# Which bias carries the most tunnel current at each energy

In an Esaki diode, electrons tunnel from the filled conduction band of the n side into empty valence states of the p side. Forward bias $V$ lowers the p-side levels relative to the n side. The curves come from a two-band tunnelling model with InP-like bands at 350 K.

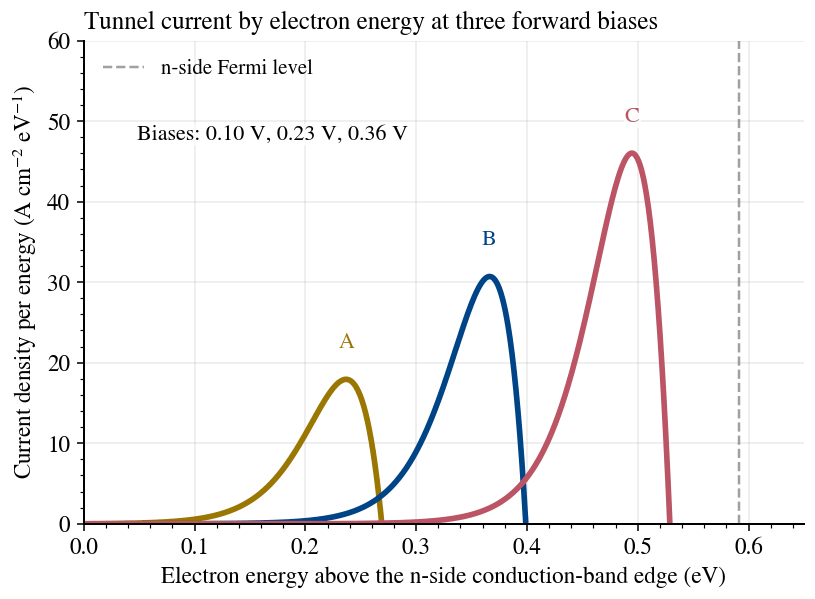

**The right edge.** Above the p-side valence-band edge there is no state to tunnel into, so each curve stops there. One more volt of bias lowers this edge by one electronvolt. Curve A, which ends lowest, therefore belongs to 0.36 V, B to 0.23 V and C to 0.10 V.

**The left tail.** Deep in the valence band, the p-side states are already full. Empty ones become rarer by a factor $e$ for each $kT = 0.030$ eV of depth, which gives the long foot of each curve.

**The height.** Less forward bias leaves a stronger junction field and a thinner barrier. The tunnelling exponent is 13.6 at 0.36 V and 12.6 at 0.10 V, so transmission grows by about $e^{1.0} \approx 2.7$. Compare the peaks of A and C: their ratio is close to this, because the smaller effects nearly cancel.

Now pick an energy and ask which bias serves it best.

- **0.36 V** wins from the left up to the olive–blue crossing. Compared with 0.23 V, its empty states in the deep tail are $e^{0.13/0.030} \approx 76$ times as common, while its thicker barrier costs less than a factor of 2.
- **0.23 V** wins from there to the blue–salmon crossing.
- **0.10 V** wins beyond it, where the other two have almost or entirely run out of states.

Each handover lies just before the losing curve reaches zero. Of these three biases, the best is thus the largest that still leaves valence states comfortably available.

For total current, compare areas: C wins. Over these biases, more voltage gives less current, the diode's negative differential resistance.

The model uses one mean field per junction; the true curved barrier would transmit far more, so the vertical scale is too low.

Time and hardware: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
